# Growth per cycle from the methane split: response to five changes

## Question

A film grows by alternating pulses of a precursor $\mathrm{ML}_n$ and water. For trimethylaluminium, M = Al, L = CH₃ and $n=3$, and the by-product HL is methane:

$$\mathrm{Al(CH_3)_3}+\tfrac32\,\mathrm{H_2O}\rightarrow\tfrac12\,\mathrm{Al_2O_3}+3\,\mathrm{CH_4}.$$

All amounts $c$ are numbers per unit area. Let $c_M$ be the metal uptake per cycle, $f$ the fraction of a cycle's HL that appears during the metal pulse ($0\le f<1$), and $x$ the mean number of ligands lost per adsorbed metal atom in that pulse. The model has five premises.

1. Growth is steady: the surface has the same composition at the start of each cycle.
2. Adsorbed metal stays in the film, no ligand is buried, and every ligand that leaves the surface does so as HL.
3. Each HL released in the metal pulse consumes one surface hydroxyl group; the amount consumed is $c_H$. Individual molecules may lose different numbers of ligands, including none.
4. The metal pulse saturates when the ligands on the surface reach a ceiling $c_{L,\max}$, which is set by ligand size and is independent of $f$.
5. The water pulse removes all surface ligands.

For the reference state (index 0), assume a split $f_0$ = 0.40, a ceiling of 6.0 nm⁻² and an Al₂O₃ film density $\rho$ = 3.0 g/cm³. The numerical results belong to this model. The atomic masses are 26.98 amu for Al and 16.00 amu for O.

Derive the uptake in terms of $f$. Then predict the sign and size of its response to each change below, first by reasoning and then by calculation. Each change starts from the reference state, and $\rho$ stays fixed.

- **(a)** The split $f$ rises or falls by 0.10 at a fixed ceiling.
- **(b)** The hydroxyl consumption $c_H$ falls by 25 % at a fixed ceiling.
- **(c)** The effective ligand radius grows by 10 % with the same packing geometry, (i) at fixed $f$ and (ii) at fixed $c_H$.
- **(d)** Premise 5 is dropped: a shortened water pulse leaves a fraction $\theta$ = 20 % of the ligands on the surface, at fixed $c_H$.
- **(e)** A precursor with two methyl ligands replaces trimethylaluminium, at the same $f$ and ceiling.

## Solution

### The relation and the reference state

The metal pulse brings $nc_M$ ligands to a ligand-free surface and releases $c_H=xc_M$ of them as HL. The rest fill the surface to the ceiling:

$$(n-x)\,c_M=c_{L,\max}.\qquad(1)$$

The water pulse releases these remaining ligands, so its HL yield is $c_W=c_{L,\max}$. The whole cycle yields $c_H+c_W=nc_M$. Hence $f=xc_M/(nc_M)$, or $x=nf$, and equation (1) gives

$$\boxed{c_M=\frac{c_{L,\max}}{n(1-f)}}\qquad(2)$$

When $c_H$ is prescribed instead of $f$, the same balance reads

$$c_M=\frac{c_H+c_{L,\max}}{n},\qquad f=\frac{c_H}{c_H+c_{L,\max}}.\qquad(3)$$

In the reference state, hydroxyl groups take the share $f_0$ of the arriving ligands and surface space takes the share $1-f_0$. Because $c_M$ in equation (3) is linear in both amounts, finite changes at fixed $n$ obey

$$\frac{\Delta c_M}{c_{M,0}}=f_0\,\frac{\Delta c_H}{c_{H,0}}+(1-f_0)\,\frac{\Delta c_{L,\max}}{c_{L,\max,0}}.\qquad(4)$$

The film volume per aluminium atom is $v=(2m_{\mathrm{Al}}+3m_{\mathrm O})/(2\rho)$ = 0.0282 nm³. The thickness per cycle is $g=vc_M$, so at fixed $v$ it has the same relative response as $c_M$.

The reference values are $x_0$ = 1.20, $c_{M,0}$ = 3.33 nm⁻², $c_{H,0}$ = 4 nm⁻² and $g_0$ = 0.0941 nm.

### (a) A different split

*Reasoning.* A larger $f$ leaves fewer methyl groups on each aluminium atom, so more atoms fit under the same ceiling. Equation (2) gives $\partial\ln c_M/\partial f=1/(1-f)$, so the first-order estimate is ±16.7 %. The function $1/(1-f)$ is convex, so the gain exceeds the loss.

*Calculation.* The ratio of uptakes is

$$\frac{c_M}{c_{M,0}}=\frac{1-f_0}{1-f}.$$

At $f$ = 0.50 the uptake **rises by 20.0 %**. At $f$ = 0.30 it **falls by 14.3 %**. The higher split needs more hydroxyl groups: $c_H=c_{L,\max}f/(1-f)$ becomes 6 nm⁻². The methane yield of the water pulse stays at the ceiling in both cases.

### (b) Fewer hydroxyl groups

*Reasoning.* Fewer methyl groups can leave during the metal pulse, so the ceiling is reached with less aluminium. Hydroxyl groups dispose of the share $f_0$ of the ligands, so equation (4) predicts a relative loss of $f_0$ times 25 %.

*Calculation.* With $c_H$ = 3 nm⁻², equation (3) gives $c_M$ = 3 nm⁻², a **fall of 10.0 %**. The split drops to $f$ = 0.333, and inserting this value in equation (2) returns the same uptake.

### (c) A larger ligand

*Reasoning.* Scaling the radius by a factor $s$ scales the area per ligand by $s^2$, so the ceiling falls as $s^{-2}$. At fixed $f$ the uptake is proportional to the ceiling, and the first-order loss is $2(s-1)$, or 20.0 %. At fixed $c_H$ the hydroxyl term is unaffected, and the loss is reduced by the factor $1-f_0$ to 12.0 %.

*Calculation.* With $s$ = 1.10, the ceiling becomes 4.96 nm⁻².

(i) At fixed $f$, equation (2) gives $\Delta c_M/c_{M,0}=s^{-2}-1$, a **fall of 17.4 %**. Keeping $f$ fixed requires $c_H$ to fall in the same proportion.

(ii) At fixed $c_H$, equation (4) gives $\Delta c_M/c_{M,0}=(1-f_0)(s^{-2}-1)$, a **fall of 10.4 %**. The split rises to $f$ = 0.446, because the water pulse yields less methane while the metal pulse yields the same amount.

### (d) An incomplete water pulse

*Reasoning.* Leftover methyl groups occupy part of the surface when the metal pulse begins. This acts like a ceiling lowered by the fraction $\theta$, so equation (4) predicts a relative loss of $(1-f_0)\theta$. As in (c)(ii), the split rises.

*Calculation.* The ligand balance of the metal pulse becomes

$$\theta c_{L,\max}+nc_M-c_H=c_{L,\max},$$

and the water pulse yields $c_W=(1-\theta)c_{L,\max}$. The sum $c_H+c_W$ is still $nc_M$, so $c_H=nfc_M$ and

$$c_M=\frac{c_H+(1-\theta)c_{L,\max}}{n}=\frac{(1-\theta)\,c_{L,\max}}{n(1-f)}.\qquad(5)$$

The uptake is 2.93 nm⁻², a **fall of 12.0 %**, with $f$ = 0.455. Inserting this split in equation (2), whose premise 5 no longer holds, overestimates the uptake by the factor $1/(1-\theta)$. It would predict a rise of 10.0 %, which has the wrong sign.

### (e) Two ligands instead of three

*Reasoning.* Fixing $f$ and the ceiling fixes both $c_W$ and $c_H=c_{L,\max}f/(1-f)$, neither of which contains $n$. The same number of ligands passes through each cycle, but a metal atom now arrives with every two ligands instead of every three. The uptake therefore grows by the factor $3/2$.

*Calculation.* Equation (2) with $n=2$ gives $c_M$ = 5 nm⁻², a **rise of 50.0 %**, with $x$ = 0.80. The thickness would require the volume per metal atom of the new oxide, which the question does not specify.

### Collected results

| Case | $f$ | $c_W$ (nm⁻²) | $c_M$ (nm⁻²) | Change in $c_M$ (%) | $g$ (nm) |
|---|---|---|---|---|---|
| Reference | 0.400 | 6.00 | 3.33 | 0 | 0.094 |
| (a) higher split | 0.500 | 6.00 | 4 | +20.0 | 0.113 |
| (a) lower split | 0.300 | 6.00 | 2.86 | −14.3 | 0.081 |
| (b) | 0.333 | 6.00 | 3 | −10.0 | 0.085 |
| (c)(i) | 0.400 | 4.96 | 2.75 | −17.4 | 0.078 |
| (c)(ii) | 0.446 | 4.96 | 2.99 | −10.4 | 0.084 |
| (d) | 0.455 | 4.80 | 2.93 | −12.0 | 0.083 |
| (e) | 0.400 | 6.00 | 5 | +50.0 | not determined |

A higher split accompanies more growth in (a), but less growth in (c)(ii) and (d). The change in $f$ therefore does not fix the sign of the response by itself. Every row satisfies $c_M=c_W/[n(1-f)]$, so for a given $n$ the split and the methane yield of the water pulse together determine the uptake.

How can a higher split accompany both more and less growth? The plot shows the uptake against $f$ for $n=3$, once as $c_M=c_W/[n(1-f)]$ with $c_W$ held at 6.0 nm⁻² and once as $c_M=c_H/(nf)$ with $c_H$ held at 4.0 nm⁻². The two curves cross at the reference state, $f_0$ = 0.40, with slopes of opposite sign: cases (a) and (b) lie on the rising curve, and cases (c)(ii) and (d) on the falling one.

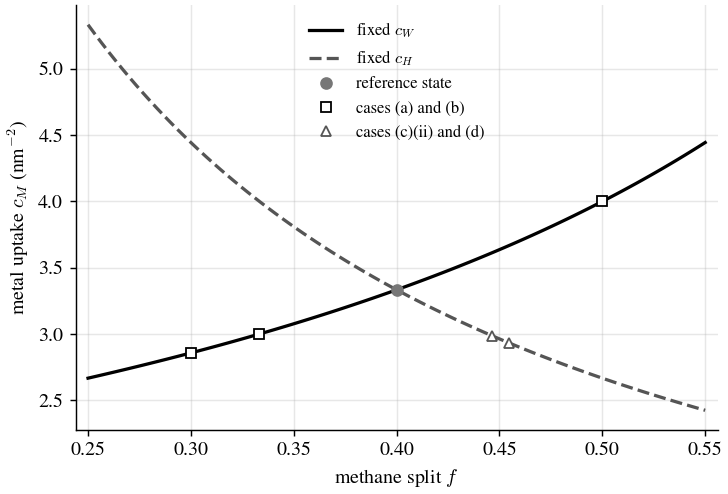

